\section{Analytic line search on the great circle for one band}

Let $H$ be a Hermitian operator that stays fixed while one band $\psi$ is varied. The bands $\psi,\psi_1,\dots,\psi_M$ are orthonormal, the inner product is antilinear in its first argument, and angles are in radians. The energy of the varied band is its expectation value of $H$, without an occupation factor. The trial path is
\begin{equation}
\psi(t)=\psi\cos t+\phi\sin t ,\qquad \langle\phi|\phi\rangle=1,\quad \langle\psi|\phi\rangle=\langle\psi_m|\phi\rangle=0 ,
\label{eq:path}
\end{equation}
and the three numbers that describe $H$ along it are
\begin{equation}
a=\langle\psi|H|\psi\rangle,\qquad b=\langle\phi|H|\phi\rangle,\qquad c=\mathrm{Re}\,\langle\phi|H|\psi\rangle .
\label{eq:abc}
\end{equation}

\subsection*{Problem 1: The constraints along the path}
Show that the bands stay orthonormal for every $t$, and find the interval of $t$ that covers all distinct states of the path.

\paragraph{Solution.}
The norm is
\begin{equation}
\langle\psi(t)|\psi(t)\rangle=\cos^2t+\sin^2t+2\sin t\cos t\,\mathrm{Re}\,\langle\psi|\phi\rangle=1 ,
\end{equation}
because $\langle\psi|\phi\rangle=0$. The overlap with another band is
\begin{equation}
\langle\psi_m|\psi(t)\rangle=\cos t\,\langle\psi_m|\psi\rangle+\sin t\,\langle\psi_m|\phi\rangle=0 .
\end{equation}
No renormalisation or new orthogonalisation is therefore needed after a step of any length. The path is a great circle of the unit sphere. Since $\psi(t+\pi)=-\psi(t)$, and a change of sign leaves the physical state unchanged, an interval of length $\pi$ covers all states of the path.

\subsection*{Problem 2: The energy along the path}
Find $E(t)=\langle\psi(t)|H|\psi(t)\rangle$ and its first two derivatives at $t=0$.

\paragraph{Solution.}
Inserting \eqref{eq:path} gives two diagonal terms and two cross terms. Because $H$ is Hermitian, the cross terms are complex conjugates of each other and add up to twice the real part:
\begin{equation}
E(t)=a\cos^2t+b\sin^2t+2c\sin t\cos t .
\end{equation}
With $\cos^2t=(1+\cos2t)/2$, $\sin^2t=(1-\cos2t)/2$ and $2\sin t\cos t=\sin2t$ this becomes
\begin{equation}
E(t)=\frac{a+b}{2}+\frac{a-b}{2}\cos2t+c\sin2t .
\label{eq:E}
\end{equation}
Differentiation yields
\begin{equation}
E'(0)=2c,\qquad E''(0)=2(b-a).
\label{eq:derivs}
\end{equation}
The energy has period $\pi$, as Problem 1 requires. The other bands do not change, so the sum of all band energies varies with $t$ in the same way as $E(t)$, up to a constant.

\subsection*{Problem 3: The minimum and its branch}
Find the minimum of \eqref{eq:E} and an angle at which it is reached. Decide when the principal value of the arctangent in $\tan2t=2c/(a-b)$ gives the minimum.

\paragraph{Solution.}
Define
\begin{equation}
\Delta=\frac{b-a}{2},\qquad R=\sqrt{\Delta^2+c^2},
\end{equation}
and assume $R>0$; for $R=0$ the energy is constant. Since $(\Delta/R)^2+(c/R)^2=1$, there is an angle $t_0$, unique up to multiples of $\pi$, with
\begin{equation}
\cos2t_0=\frac{\Delta}{R},\qquad \sin2t_0=-\frac{c}{R}.
\label{eq:quadrant}
\end{equation}
Equation \eqref{eq:E} then takes the form
\begin{equation}
E(t)=\frac{a+b}{2}-R\cos2(t-t_0) .
\label{eq:cosine}
\end{equation}
The cosine is at most 1, so the minimum lies at $t_0$ and equals
\begin{equation}
E_{\min}=\frac{a+b}{2}-\sqrt{\frac{(b-a)^2}{4}+c^2} .
\label{eq:Emin}
\end{equation}
The maximum, $(a+b)/2+R$, lies at $t_0+\pi/2$.

For $a\neq b$ the quotient of the two conditions \eqref{eq:quadrant} is $\tan2t_0=2c/(a-b)$. The maximum satisfies the same equation, because $2t$ differs there by $\pi$. The principal value
\begin{equation}
t_p=\tfrac12\arctan\frac{2c}{a-b}
\end{equation}
lies between $-\pi/4$ and $\pi/4$, where $\cos2t_p>0$. By \eqref{eq:quadrant} it is the minimum if $b>a$ and the maximum if $b<a$.

The half-angle formula $\tan t_0=\sin2t_0/(1+\cos2t_0)$ removes the ambiguity:
\begin{equation}
t_0=\arctan\frac{-c}{R+\Delta}\qquad (R+\Delta>0).
\label{eq:t0}
\end{equation}
The case $R+\Delta=0$ requires $c=0$ and $b<a$; then $t_0=\pi/2$ and the minimum is $\phi$ itself. Equation \eqref{eq:t0} also covers $a=b$ with $c\neq0$, where it gives $t_0=\pm\pi/4$ with the sign opposite to that of $c$.

The energy gained follows from $(R-\Delta)(R+\Delta)=c^2$:
\begin{equation}
a-E_{\min}=R-\Delta=\frac{c^2}{R+\Delta}\qquad (R+\Delta>0).
\label{eq:gain}
\end{equation}
A search with $c\neq0$ thus lowers the energy strictly.

\subsection*{Problem 4: Direction, phase and work}
(a) Which allowed $\phi$ gives the steepest initial descent? (b) How does the phase of $\phi$ affect $E_{\min}$? (c) How many applications of $H$ does one search need if $H\psi$ is stored? (d) Compare $t_0$ with the Newton step for $b>a$.

\paragraph{Solution.}
(a) Let $P=1-|\psi\rangle\langle\psi|-\sum_m|\psi_m\rangle\langle\psi_m|$ and $g=PH\psi$, with $g\neq0$. An allowed direction obeys $P\phi=\phi$, so $c=\mathrm{Re}\,\langle\phi|g\rangle$. The Cauchy--Schwarz inequality gives $c\geq-\|g\|$, with equality for
\begin{equation}
\phi=-\frac{g}{\|g\|},\qquad c=-\|g\| .
\label{eq:sd}
\end{equation}
By \eqref{eq:derivs} the initial slope is then $-2\|g\|$. If $\psi$ is the only band, $g=H\psi-a\psi$.

(b) Write $h=\langle\phi|H|\psi\rangle$. A phase factor on $\phi$ leaves $b$ unchanged and rotates $h$ in the complex plane. For $h\neq0$, the replacement of $\phi$ by $-(h/|h|)\phi$ turns $h$ into $-|h|$, so that $c^2$ reaches its largest value $|h|^2$. The minimum becomes
\begin{equation}
\frac{a+b}{2}-\sqrt{\frac{(b-a)^2}{4}+|h|^2},
\label{eq:ritz}
\end{equation}
which is the lower eigenvalue of
\begin{equation}
\begin{pmatrix}a&h^*\\h&b\end{pmatrix}.
\end{equation}
With this phase, the line search solves the eigenvalue problem in the space spanned by $\psi$ and $\phi$. The direction \eqref{eq:sd} already has this phase, since its $h$ is $-\|g\|$.

(c) The stored $H\psi$ supplies $a$ and $c$, and one application, $H\phi$, supplies $b$. By linearity,
\begin{equation}
H\psi(t_0)=\cos t_0\,H\psi+\sin t_0\,H\phi ,
\end{equation}
so the next search starts with its $H\psi$ at hand. Each search needs one application of $H$.

(d) The Newton step for the variable $t$ follows from \eqref{eq:derivs}:
\begin{equation}
t_N=-\frac{E'(0)}{E''(0)}=\frac{c}{a-b}.
\label{eq:newton}
\end{equation}
For $b>a$ the minimum is $t_0=\tfrac12\arctan(2t_N)$. Because $\arctan x<x$ for $x>0$, the Newton step overshoots whenever $c\neq0$. For $b<a$ the product $E'(0)\,t_N=2c^2/(a-b)$ is positive, so the Newton step sets out uphill.

\subsection*{Problem 5: A diamond-structure pseudopotential at $\Gamma$}
A model semiconductor with the diamond structure has an assumed cubic lattice constant $A=5.4$ \AA. Its local empirical pseudopotential has the matrix elements
\begin{equation}
\langle\mathbf G|V|\mathbf G'\rangle=v_n\cos[(\mathbf G-\mathbf G')\cdot\boldsymbol\tau],\qquad \boldsymbol\tau=\frac{A}{8}(1,1,1),
\end{equation}
where $n=|\mathbf G-\mathbf G'|^2$ in units of $(2\pi/A)^2$ and the origin lies midway between two neighbouring atoms. The assumed form factors are $v_3=-2.8$ eV, $v_8=0.6$ eV and $v_{11}=1.0$ eV; all others vanish. Spin is left out. The basis at $\mathbf k=0$ holds the $1+8+6+12$ plane waves of the stars $\{000\}$, $\{111\}$, $\{200\}$ and $\{220\}$. Reduce the search for the lowest valence state to a $3\times3$ matrix.

\paragraph{Solution.}
Let $s_{\mathbf G}$ be the sign of $\cos(\mathbf G\cdot\boldsymbol\tau)$, and take the normalised star states
\begin{equation}
|0\rangle=|\mathbf 0\rangle,\quad |1\rangle=\frac{1}{\sqrt8}\sum_{\{111\}}s_{\mathbf G}|\mathbf G\rangle,\quad |2\rangle=\frac{1}{\sqrt{12}}\sum_{\{220\}}s_{\mathbf G}|\mathbf G\rangle .
\end{equation}
On $\{000\}$ and $\{220\}$ the phase $\mathbf G\cdot\boldsymbol\tau$ is a multiple of $\pi$. If $\mathbf G'$ belongs to one of these stars, the addition theorem gives
\begin{equation}
s_{\mathbf G'}\cos[(\mathbf G-\mathbf G')\cdot\boldsymbol\tau]=\cos(\mathbf G\cdot\boldsymbol\tau).
\end{equation}
This equals $s_{\mathbf G}$ on $\{000\}$ and $\{220\}$, $s_{\mathbf G}/\sqrt2$ on $\{111\}$, and zero on $\{200\}$.

For $\mathbf G=(2\pi/A)(x,y,z)$ in $\{111\}$, with $x,y,z=\pm1$, one has $2\sin(\mathbf G\cdot\boldsymbol\tau)\cos(\mathbf G\cdot\boldsymbol\tau)=-xyz$. Two members of this star therefore obey
\begin{equation}
s_{\mathbf G}s_{\mathbf G'}\cos[(\mathbf G-\mathbf G')\cdot\boldsymbol\tau]=\tfrac12(1+xyz\,x'y'z').
\end{equation}
This is 1 for the three partners with two signs reversed, which have $n=8$. From $|1\rangle$ to a wave of $\{200\}$, say $(2,0,0)$, the coupling is proportional to the sum of $xyz\,v_n$. There $n$ depends on $x$ alone, and the sum over $y$ and $z$ vanishes. The three star states thus do not couple to $\{200\}$. Within each star all members have equal numbers of partners at each distance, so $H$ maps the span of the three states into itself in this basis.

What remains is counting. Each wave of $\{220\}$ has two partners in $\{111\}$ at $n=3$ and four at $n=11$, and four partners in its own star at $n=8$. With $w=\hbar^2(2\pi/A)^2/(2m_e)=5.16$ eV,
\begin{equation}
H=\begin{pmatrix}
0&2v_3&\sqrt{12}\,v_8\\
2v_3&3w+3v_8&\sqrt3\,(v_3+2v_{11})\\
\sqrt{12}\,v_8&\sqrt3\,(v_3+2v_{11})&8w+4v_8
\end{pmatrix}.
\label{eq:H3}
\end{equation}
In eV the entries are
\begin{equation}
H=\begin{pmatrix}
0&-5.60&2.08\\
-5.60&17.3&-1.39\\
2.08&-1.39&43.7
\end{pmatrix}.
\end{equation}
Diagonalisation of the full plane-wave matrix gives a lowest eigenvalue of $-1.7132$ eV, and \eqref{eq:H3} gives $-1.7132$ eV. The lowest valence state at $\Gamma$ thus lies in the space of the three star states.

\subsection*{Problem 6: Line searches for the lowest valence band}
For the model of Problem 5, start from the plane wave $\psi=|0\rangle$ and carry out two steepest-descent searches. Then repeat the first search from the poor start $\psi=|1\rangle$ and examine the branch of the arctangent.

\paragraph{Solution.}
The sought band is the lowest, so $\psi$ is the only band in the constraints. At the start $a=0$, and the gradient $g=H\psi-a\psi$ is the first column of \eqref{eq:H3}:
\begin{equation}
g=\bigl(0,\;2v_3,\;\sqrt{12}\,v_8\bigr)^{T},\qquad c=-\|g\|=-\sqrt{4v_3^2+12v_8^2}.
\end{equation}
The direction $\phi=-g/\|g\|$ gives $b=\langle\phi|H|\phi\rangle$, and \eqref{eq:t0} and \eqref{eq:Emin} complete the first search. The second search starts from the state so reached, with a new gradient. The results, with energies in eV, are:

\begin{center}
\begin{tabular}{lccccc}
search & $a$ & $b$ & $c$ & $t_0$ & $E_{\min}$\\ \hline
first, from $|0\rangle$ & $0$ & $21.4$ & $-5.97$ & $0.255$ & $-1.5560$\\
second & $-1.5560$ & $39.6$ & $-2.43$ & $0.0589$ & $-1.6997$\\
first, from $|1\rangle$ & $17.3$ & $3.49$ & $-5.77$ & $1.22$ & $1.39$
\end{tabular}
\end{center}

After the first search the energy lies $0.157$ eV above the lowest eigenvalue of \eqref{eq:H3}, and after the second $0.0134$ eV. The second search removes the fraction $0.914$ of the error left by the first.

The second direction can be found without arithmetic. The new gradient is orthogonal to $\psi(t_0)$ by construction, and $E'(t_0)=0$ makes it orthogonal to the tangent $-\psi\sin t_0+\phi\cos t_0$, since all vectors here are real. It is therefore normal to the plane of the first great circle, and in a three-dimensional real space this fixes the second $\phi$ up to its sign.

For the first search from $|0\rangle$ the Newton step \eqref{eq:newton} is $t_N=0.279$, larger than $t_0=0.255$, as Problem 4 predicts for $b>a$. By \eqref{eq:cosine} it ends above the minimum on the circle by
\begin{equation}
E(t_N)-E_{\min}=2R\sin^2(t_N-t_0)=14.8\ \text{meV}.
\end{equation}

The start $|1\rangle$ has $b<a$. The principal value is $t_p=-0.348$, and the energy there is $19.4$ eV, the maximum on the circle. Equation \eqref{eq:t0} gives instead $t_0=1.22=t_p+\pi/2$ and the minimum $1.39$ eV. The Newton step also fails from this start: it raises the energy from $17.3$ eV to $19.3$ eV.

The choice of branch for the start $|1\rangle$ is illustrated by the energy $E(t)$ along its first great circle, plotted over one period with $a$, $b$ and $c$ fixed at the values in the last row of the table. The principal value $t_p$ falls on the maximum, while $t_0$ from \eqref{eq:t0} falls on the minimum, $\pi/2$ further along the circle.

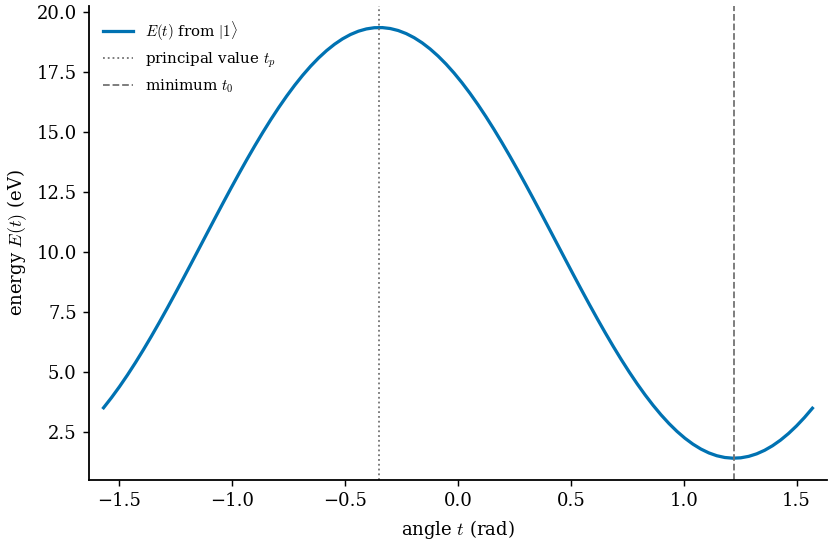

All these energies belong to the model with its assumed lattice constant and form factors. For any fixed Hermitian $H$ and any direction that satisfies \eqref{eq:path}, the search itself takes three numbers and one formula:
\begin{equation}
t_0=\arctan\frac{-2c}{\,b-a+\sqrt{(b-a)^2+4c^2}\,},\qquad
E_{\min}=\frac{a+b}{2}-\sqrt{\frac{(b-a)^2}{4}+c^2},
\end{equation}
with $t_0=\pi/2$ if $c=0$ and $b<a$, and with $t$ arbitrary if $c=0$ and $a=b$.